Exchange splitting along a Rydberg series

1. Two orbitals, two states

Atomic units: energies in hartree, lengths in bohr. The nucleus is fixed. The Hamiltonian H = h(1) + h(2) + 1/r₁₂ contains no spin, and h is a central one-electron operator. A radial function is r times the radial factor of an orbital; it is real and normalised to ∫P² dr = 1. Energies are counted from the series limit. S and T mean singlet and triplet, and upper signs belong to S.

One electron occupies an inner s orbital c with radial function u. The other occupies an outer orbital v, orthogonal to c, with angular momentum l and radial function P. In the basis c(1)v(2), v(1)c(2), H has two equal diagonal elements E₀. Off the diagonal each one-electron term contains the factor ⟨c|v⟩ = 0, which leaves the exchange integral

K = ⟨c(1)v(2)| 1/r₁₂ |v(1)c(2)⟩.

The eigenvectors are the sum and the difference of the two products. The total state must be antisymmetric, so the sum takes the singlet spin function and the difference a triplet one:

E_S,T = E₀ ± K,  (E_S − E_T)/2 = K.  (1)

In the multipole expansion of 1/r₁₂ the term of rank l survives the angular integration, with the factor 1/(2l+1):

K = G^l/(2l+1),
G^l = 2 ∫₀^∞ dr r^l u(r)P(r) ∫_r^∞ ds s^(−l−1) u(s)P(s).  (2)

2. The model: two channels

Keep two channels: electron 1 inside, or electron 2 inside. The outer electron moves radially in the field of an ion of charge ζ > 0. As the premise of the model, replace the exchange integral by a local coupling b/r² between the channels. The Hamiltonian is the matrix with rows (H₀, b/r²) and (b/r², H₀), where

H₀ = −½ d²/dr² + [l(l+1) + 2a]/(2r²) − ζ/r.

The strengths a and b are assumed parameters: a stands for the spin-independent action of the core, b for exchange. Require 0 < 2b < (l+½)² + 2a.

Sum and difference of the channels diagonalise the matrix, giving H₀ ± b/r². Each is a Coulomb problem with l replaced by a real number λ:

λ_S,T + ½ = √[(l+½)² + 2a ± 2b].  (3)

Take the solution that starts as r^(λ+1) at the origin. Put E = −ζ²/(2ν²), x = 2ζr/ν and P = x^(λ+1) e^(−x/2) f(x). The radial equation becomes Laguerre's equation,

x f″ + (2λ + 2 − x) f′ + (ν − λ − 1) f = 0.

P is normalisable when ν − λ − 1 = k = 0, 1, 2, …, and then

P = N x^(λ+1) e^(−x/2) L_k^(2λ+1)(x),  N² = ζ k!/[ν² Γ(ν+λ+1)].  (4)

Label the members of the series n = n₀ + k, with n₀ the lowest label. The quantum defect δ is defined by ν = n − δ, so

E_S,T = −ζ²/[2(n − δ_S,T)²],  δ_S,T = n₀ − 1 − λ_S,T.  (5)

Both defects are independent of n. Subtracting the squares of the two equations (3) gives their difference:

Δ = δ_T − δ_S = λ_S − λ_T = 4b/(λ_S + λ_T + 1) > 0.  (6)

Define n* = n − (δ_S + δ_T)/2. Then ν_S,T = n* ± Δ/2, and (5) gives

E_S − E_T = (ζ²Δ/n*³) [1 − Δ²/(4n*²)]⁻².  (7)

This holds for every n and to all orders in b. The triplet lies lower, and n³(E_S − E_T) → ζ²Δ as n → ∞.

The counterpart of K is the mean of b/r² in an eigenstate of H₀. Let λ₀ and ν₀ be the values at b = 0. By the Hellmann–Feynman theorem ⟨1/r²⟩ = ∂E/∂a. With ∂E/∂λ = ζ²/ν³ and ∂λ/∂a = 1/(λ+½),

K = bζ²/[(λ₀+½) ν₀³].  (8)

Hence K = ζ²Δ₁/(2ν₀³), where Δ₁ = 2b/(λ₀+½) is the first-order term of Δ in b. Equation (1) is the first order of (7).

3. Numbers for a 5sns series

Take the labels of the Sr 5sns series: inner orbital 5s, l = 0, ζ = 1, n₀ = 6. Assume a = 2 and b = 0.1 in atomic units. The results are the model's, not those of strontium.

Equations (3), (5) and (6) give

λ_S = 1.6095,  λ_T = 1.5125,
δ_S = 3.3905,  δ_T = 3.4875,
Δ = 0.097041,  against Δ₁ = 0.097014 in first order.

The splitting W = E_S − E_T follows from (5). The last two columns are in hartree.

n | n* | W (meV) | n*³W | n³W
6 | 2.561 | 157 | 0.097111 | 1.25
10 | 6.561 | 9.35 | 0.097052 | 0.344
20 | 16.561 | 0.581 | 0.097043 | 0.171
50 | 46.561 | 0.0262 | 0.097041 | 0.120

Both columns tend to ζ²Δ. At n = 6 the column n*³W exceeds this limit by 0.072 percent. The column n³W carries the further factor (n/n*)³, which is 12.9 at n = 6 and still 1.24 at n = 50.

As n increases at fixed ζ = 1, a = 2 and b = 0.1, the two scaled splittings, plotted on logarithmic axes, approach the same limit ζ²Δ = 0.0970 hartree. The curve n*³W cannot be told from this limit even at the lowest member, while n³W falls towards it slowly. The inverse cube thus describes the whole series when written in n*, but only the high members when written in n.

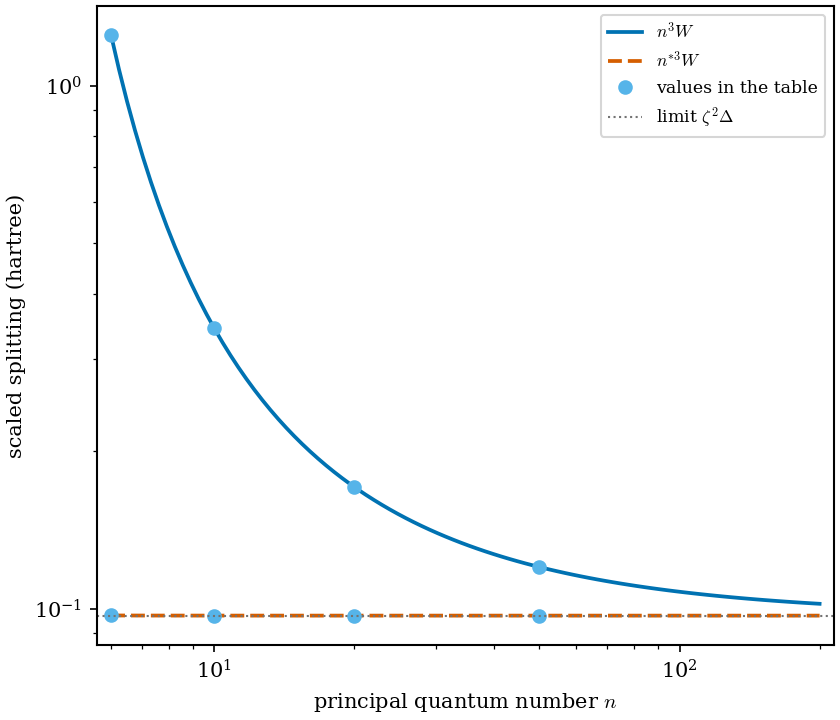

4. Origin of the inverse cube

Let k → ∞ in (4) at fixed r. Use the Mehler–Heine formula, k^(−α) L_k^α(y/k) → y^(−α/2) J_α(2√y), with J_α the Bessel function, α = 2λ + 1 and y = 2ζr. With Γ(k+α+1)/(k! k^α) → 1,

ν^(3/2) P(r) → F(r) = ζ √(2r) J_(2λ+1)(√(8ζr)).  (9)

The inner part of the orbital takes a fixed shape F with amplitude ν^(−3/2). An exchange integral contains P twice, which supplies ν⁻³.

For the model, ∫₀^∞ J_α(x)² dx/x = 1/(2α) gives

b ∫₀^∞ F² dr/r² = bζ²/(λ+½).

At λ = λ₀ this is ν₀³K of (8). In the model, ν₀³K has its limiting value at every n.

5. The general statement: Coulomb exchange in 1snl terms

Return to (1) and (2), with nuclear charge Z > 1 and h = −½∇² − Z/r. Take frozen orbitals. The inner one is u = 2Z^(3/2) r e^(−Zr). The outer one is (4) with λ = l, ν = n and ζ = Z − 1. Take l ≥ 1, so that the angular factors make the two orthogonal.

The 1s electron repels the outer one with the potential energy 1/r − (Z + 1/r)e^(−2Zr). Its first term screens Z to ζ, so

E_S,T = −ζ²/(2n²) + D ± K,  D = −∫₀^∞ (Z + 1/r) e^(−2Zr) P² dr.

For α ≥ 0 and x ≥ 0 the Laguerre polynomials obey |L_k^α(x)| ≤ L_k^α(0) e^(x/2). Also (n+l)!/(n−l−1)! ≤ n^(2l+1). Applied to (4), these give

n^(3/2) |P(r)| ≤ A_l r^(l+1),  A_l = 2^(l+1) ζ^(l+3/2)/(2l+1)!.  (10)

The bound is independent of n, and the inner orbital cuts off the integrals exponentially. By dominated convergence, n³K and n³D tend to the same integrals with F in place of P.

Define the defects again by E = −ζ²/[2(n − δ)²]. Solving for δ gives

δ_S,T = −n³(D ± K)/ζ² + O(1/n).

Both defects therefore tend to constants. With these limiting values,

n³(E_S − E_T) → (Z − 1)² (δ_T − δ_S).  (11)

6. Dependence on l

Write Δ_l(n) = 2n³K/ζ², so that Δ_l(∞) = δ_T − δ_S. Insert (10) into (2). The inner integral is ∫_r^∞ s e^(−Zs) ds = (r/Z + 1/Z²)e^(−Zr), and the outer one is

∫₀^∞ r^(2l+2) (r/Z + 1/Z²) e^(−2Zr) dr = (2l+2)! (2l+5)/[2^(2l+4) Z^(2l+5)].

Collecting the factors, for every n,

Δ_l(n) ≤ B_l = 8(l+1)(2l+5) (ζ/Z)^(2l+2)/[ζ (2l+1) (2l+1)!].  (12)

The factorial makes the bound fall faster with l than any geometric sequence.

For the frozen orbitals with Z = 3 (Li⁺), integrate (2) term by term in the power series of the Laguerre polynomial or of the Bessel function:

l | Δ_l(4) | Δ_l(8) | Δ_l(16) | Δ_l(∞) | B_l
1 | 0.0638 | 0.0641 | 0.0641 | 0.0641 | 0.615
2 | 0.00172 | 0.00214 | 0.00224 | 0.00228 | 0.0158
3 | 1.10 × 10⁻⁵ | 2.65 × 10⁻⁵ | 3.11 × 10⁻⁵ | 3.27 × 10⁻⁵ | 1.95 × 10⁻⁴

The limiting defect difference drops by a factor of 28.2 from p to d, and by 69.6 from d to f.

7. Model and general statement compared

Dependence on n. The model has constant defects and K ∝ ν₀⁻³ at every n. Coulomb exchange has constant defects and K ∝ n⁻³ in the limit n → ∞. With ζ = Z − 1, the limit of (7) has the form (11).

Dependence on l. At fixed a and b, (6) approaches 2b/(l+½) for large l, a power law. For Coulomb exchange, δ_T − δ_S obeys the bound (12), which falls faster than any power of l. To represent Coulomb exchange the model therefore needs one b for each l. With a = 0 and n₀ = l + 1, equation (8) reproduces the limit of n³K when b = (l+½)Δ_l(∞)/2. For Z = 3 this gives b = 0.0481, 0.00285 and 5.73 × 10⁻⁵ for l = 1, 2 and 3.